Dear colleague,

Two gate metals on the same oxide give you two things: the pinning factor $S$ and the depth $\Phi_{\mathrm{CNL}}$ of the oxide's charge neutrality level. Call the metals 1 and 2, for instance Hf and Ir on La$_2$O$_3$. Let $P_1$ and $P_2$ be their vacuum work functions, with $P_1\neq P_2$, and let $F_1$ and $F_2$ be the effective work functions measured on the oxide. The result is
\begin{equation}
S=\frac{F_2-F_1}{P_2-P_1},\qquad
\Phi_{\mathrm{CNL}}=\frac{F_1P_2-F_2P_1}{(P_2-P_1)-(F_2-F_1)},\qquad S\neq 1 .
\label{eq:result}
\end{equation}
I derive it twice below, first from the charge at the interface and then from the response of the stack to a change of metal.

\section*{Conventions}

All work functions and level depths are positive energies, and $e>0$ is the elementary charge. The interface dipole occupies a thin layer between the metal and the oxide. The vacuum work function $P$ is the energy from the Fermi level up to the local vacuum level on the metal side of this layer. The effective work function $F$ is the energy from the same Fermi level up to the local vacuum level on the oxide side. Their difference is therefore the step of the vacuum level across the layer,
\begin{equation}
\Delta=F-P ,
\label{eq:step}
\end{equation}
which is positive when an electron's potential energy rises from the metal to the oxide. The depth $\Phi_{\mathrm{CNL}}$, abbreviated $C$ in the algebra, is measured down from the vacuum level on the oxide side. The readings $F_i$ refer to flat bands in the oxide, with the contribution of any oxide charge already removed.

\section*{First derivation: charge in the gap states}

Let the oxide side of the interface carry gap states with a constant density $D$ per area and energy. They are filled up to the Fermi level and empty above it, and they are neutral when filled up to the depth $C$. If the Fermi level lies at depth $F$, the number of excess electrons per area is
\begin{equation}
n=\int_{F}^{C}D\,dx=D\,(C-F),
\label{eq:n}
\end{equation}
where $x$ is the depth below the vacuum level. For $F<C$ the Fermi level lies above the neutrality level, and $n$ is positive. For $F>C$ electrons are missing, and $n$ is negative.

The metal surface carries the opposite charge, $+en$ per area. Let the two charge sheets be a distance $\delta$ apart, with permittivity $\varepsilon$ between them. Since the oxide has flat bands, there is no field beyond the sheet of gap states. Gauss's law then gives a field $en/\varepsilon$ in the layer, pointing from the metal to the oxide for $n>0$. Along this field the electrostatic potential falls by $en\delta/\varepsilon$, so the potential energy of an electron rises by $e^2n\delta/\varepsilon$. This rise is the step $\Delta$. With equations (\ref{eq:step}) and (\ref{eq:n}),
\begin{equation}
F-P=\kappa\,(C-F),\qquad \kappa=\frac{e^2D\delta}{\varepsilon}.
\label{eq:balance}
\end{equation}

Write equation (\ref{eq:balance}) for both metals, with the same $\kappa$ and $C$. Subtracting the first from the second gives
\begin{equation}
(F_2-F_1)-(P_2-P_1)=-\kappa\,(F_2-F_1),
\label{eq:difference}
\end{equation}
and hence
\begin{equation}
S=\frac{F_2-F_1}{P_2-P_1}=\frac{1}{1+\kappa}.
\label{eq:S}
\end{equation}

To find $C$, eliminate $\kappa$. Multiply the balance for metal 1 by $C-F_2$ and the balance for metal 2 by $C-F_1$. Both right-hand sides become $\kappa(C-F_1)(C-F_2)$, so
\begin{equation}
(F_1-P_1)(C-F_2)=(F_2-P_2)(C-F_1).
\label{eq:cross}
\end{equation}
Expanding both sides gives
\begin{equation}
C(F_1-P_1)-F_1F_2+P_1F_2=C(F_2-P_2)-F_1F_2+P_2F_1 .
\label{eq:expanded}
\end{equation}
The products $F_1F_2$ cancel. Collecting the terms in $C$ leaves
\begin{equation}
C\,\bigl[(P_2-P_1)-(F_2-F_1)\bigr]=F_1P_2-F_2P_1 .
\label{eq:collected}
\end{equation}
By equation (\ref{eq:difference}) the bracket equals $\kappa(F_2-F_1)$. It is nonzero for $\kappa>0$ and $P_1\neq P_2$, and division by it gives equation (\ref{eq:result}). For $\kappa=0$ one has $S=1$ and $F_i=P_i$, so the readings carry no information about $C$.

\section*{Second derivation: response to a change of metal}

This route uses no gap states, layer thickness or permittivity. Describe the oxide interface by a differentiable function $F=f(P)$ on an interval that contains $P_1$, $P_2$ and $C$. Let equal steps of the vacuum work function produce equal steps of the effective one, wherever on the interval they start:
\begin{equation}
f(P+h)-f(P)=g(h).
\label{eq:steps}
\end{equation}
Differentiation with respect to $P$ at fixed $h$ gives $f'(P+h)=f'(P)$. Any two points of the interval are connected by some $h$, so $f'$ is constant. Integrating this constant slope from $P_1$ to $P_2$ shows that it equals $(F_2-F_1)/(P_2-P_1)=S$.

The vacuum-level step $\Delta(P)=f(P)-P$ is then a straight line of slope $S-1$. With $\Delta_i=F_i-P_i$, the line through the two measured points is
\begin{equation}
\Delta(P)=\frac{\Delta_1(P_2-P)+\Delta_2(P-P_1)}{P_2-P_1}.
\label{eq:line}
\end{equation}

Now identify the neutrality level by the absence of a step: a metal whose vacuum work function equals $C$ forms no interface dipole, so $\Delta(C)=0$. Setting the numerator of equation (\ref{eq:line}) to zero at $P=C$ gives
\begin{equation}
C\,(\Delta_1-\Delta_2)=\Delta_1P_2-\Delta_2P_1 .
\label{eq:zero}
\end{equation}
Inserting the steps, we find
\begin{equation}
\Delta_1-\Delta_2=(P_2-P_1)-(F_2-F_1),\qquad
\Delta_1P_2-\Delta_2P_1=F_1P_2-F_2P_1 ,
\label{eq:insert}
\end{equation}
because the products $P_1P_2$ cancel in the second expression. For $S\neq1$ the first expression is nonzero, and the quotient is again equation (\ref{eq:result}).

If $S=1$, the line $\Delta(P)$ is horizontal. It then has either no zero or a zero at every $P$, and in neither case is $C$ determined.

\section*{What each route assumes}

Both routes require that the two metals meet the same oxide interface, that $P_1\neq P_2$, and that the readings use the reference defined above.

The first route assumes:
\begin{itemize}
\item a constant density $D$ of gap states over the depths between $C$, $F_1$ and $F_2$, with a sharp boundary between filled and empty states;
\item the same $D$, $\delta$, $\varepsilon$ and $C$ for both metals;
\item two charge sheets of opposite charge, with no further charge or dipole at the interface.
\end{itemize}
In return it explains $S$ through $\kappa$, and it places $S$ between 0 and 1 for finite $\kappa>0$.

The second route assumes:
\begin{itemize}
\item a differentiable response with equal steps, equation (\ref{eq:steps}), over an interval that includes $C$;
\item a vanishing vacuum-level step at $P=C$.
\end{itemize}
It gives no microscopic meaning to $S$ and does not confine $S$ to values between 0 and 1.

The last assumption matters if your interface has a built-in dipole. Suppose that a metal-independent step $b$ lies inside the layer, in series with the step from charge transfer. The balance becomes
\begin{equation}
F-P=\kappa(C-F)+b=\kappa\left(C+\frac{b}{\kappa}-F\right).
\label{eq:builtin}
\end{equation}
The value of $S$ is unchanged, but for $\kappa>0$ equation (\ref{eq:result}) returns $C+b/\kappa$ in place of $C$. The two-metal formula then locates the work function of zero total step, which differs from the neutrality level by $b/\kappa=bS/(1-S)$.

\section*{A worked example}

The following numbers belong to a model stack and are not values for Hf, Ir or La$_2$O$_3$. Take assumed vacuum work functions of 4.0 eV and 5.2 eV, and set the two effective readings to 4.2 eV and 4.7 eV. Equation (\ref{eq:result}) gives $S=$ 0.417 and $\Phi_{\mathrm{CNL}}=$ 4.34 eV. The steps are 0.20 eV for metal 1 and -0.50 eV for metal 2. Their signs are opposite, so the zero of the straight line lies between the two vacuum work functions.

The condition $\Delta(C)=0$ of the second derivation picks out the point where the straight line through the two readings meets the line $F=P$. Both lines are plotted here for the model stack, with the vacuum work functions and readings fixed at the values above. They cross at $P=\Phi_{\mathrm{CNL}}=$ 4.34 eV, and the reading for metal 1 lies above $F=P$ while that for metal 2 lies below it.

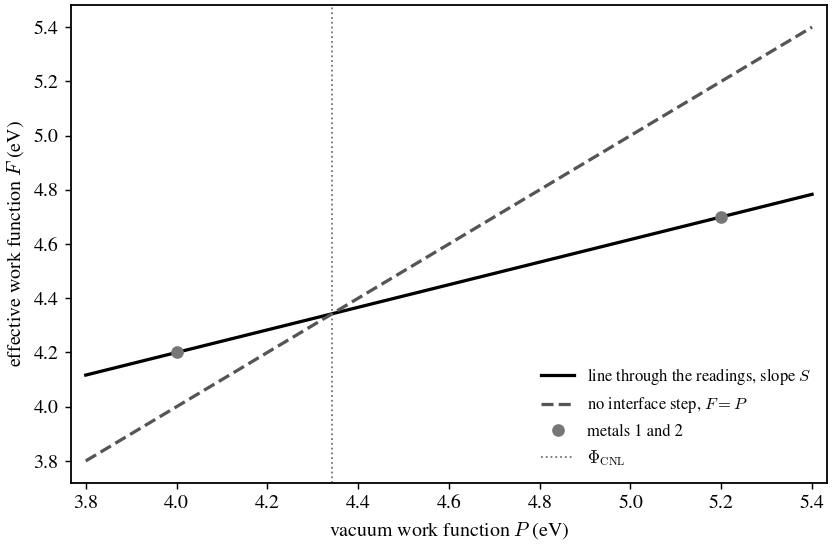

In the first route this $S$ corresponds to $\kappa=1/S-1=$ 1.40. With an assumed layer thickness of 0.5 nm and an assumed relative permittivity of 5, the density of gap states is $D=\varepsilon\kappa/(e^2\delta)$, or 7.74 × 10¹³ per eV and cm$^2$. The value of $\Phi_{\mathrm{CNL}}$ does not depend on these two assumed parameters. An assumed built-in step of 0.1 eV inside the layer would make the formula return a level 0.0714 eV deeper than the neutrality level.

\section*{Reading errors and a third metal}

Let $A=(P_2-P_1)-(F_2-F_1)$. Differentiating equation (\ref{eq:result}) at fixed $P_1$ and $P_2$ gives
\begin{equation}
\frac{\partial C}{\partial F_1}=\frac{P_2-C}{A},\qquad
\frac{\partial C}{\partial F_2}=\frac{C-P_1}{A}.
\label{eq:derivatives}
\end{equation}
For independent reading errors with the same standard deviation $u$, the standard deviation of $C$ to first order in $u$ is
\begin{equation}
u_C=\frac{u}{|A|}\sqrt{(P_2-C)^2+(C-P_1)^2}.
\label{eq:error}
\end{equation}
An assumed $u$ of 0.05 eV gives $u_C=$ 0.0659 eV in the model stack.

A common offset $t$ in both readings leaves $A$ unchanged and adds $t(P_2-P_1)$ to the numerator of equation (\ref{eq:result}). It therefore shifts $C$ by $t/(1-S)$. In the model stack the offset is multiplied by 1.71. The closer $S$ comes to 1, the more strongly a common offset enters the extracted level.

Two readings determine the two unknowns $S$ and $C$ and leave nothing over to test the straight line. A third metal supplies that test. Both routes predict for it
\begin{equation}
F_3=C+S\,(P_3-C).
\label{eq:third}
\end{equation}
For an assumed third vacuum work function of 4.6 eV, the model stack should read 4.45 eV. A deviation beyond the combined errors of the readings and work functions would contradict the shared straight-line law. Agreement would not exclude a built-in step $b$, because equation (\ref{eq:builtin}) is also a straight line in $P$.

With best regards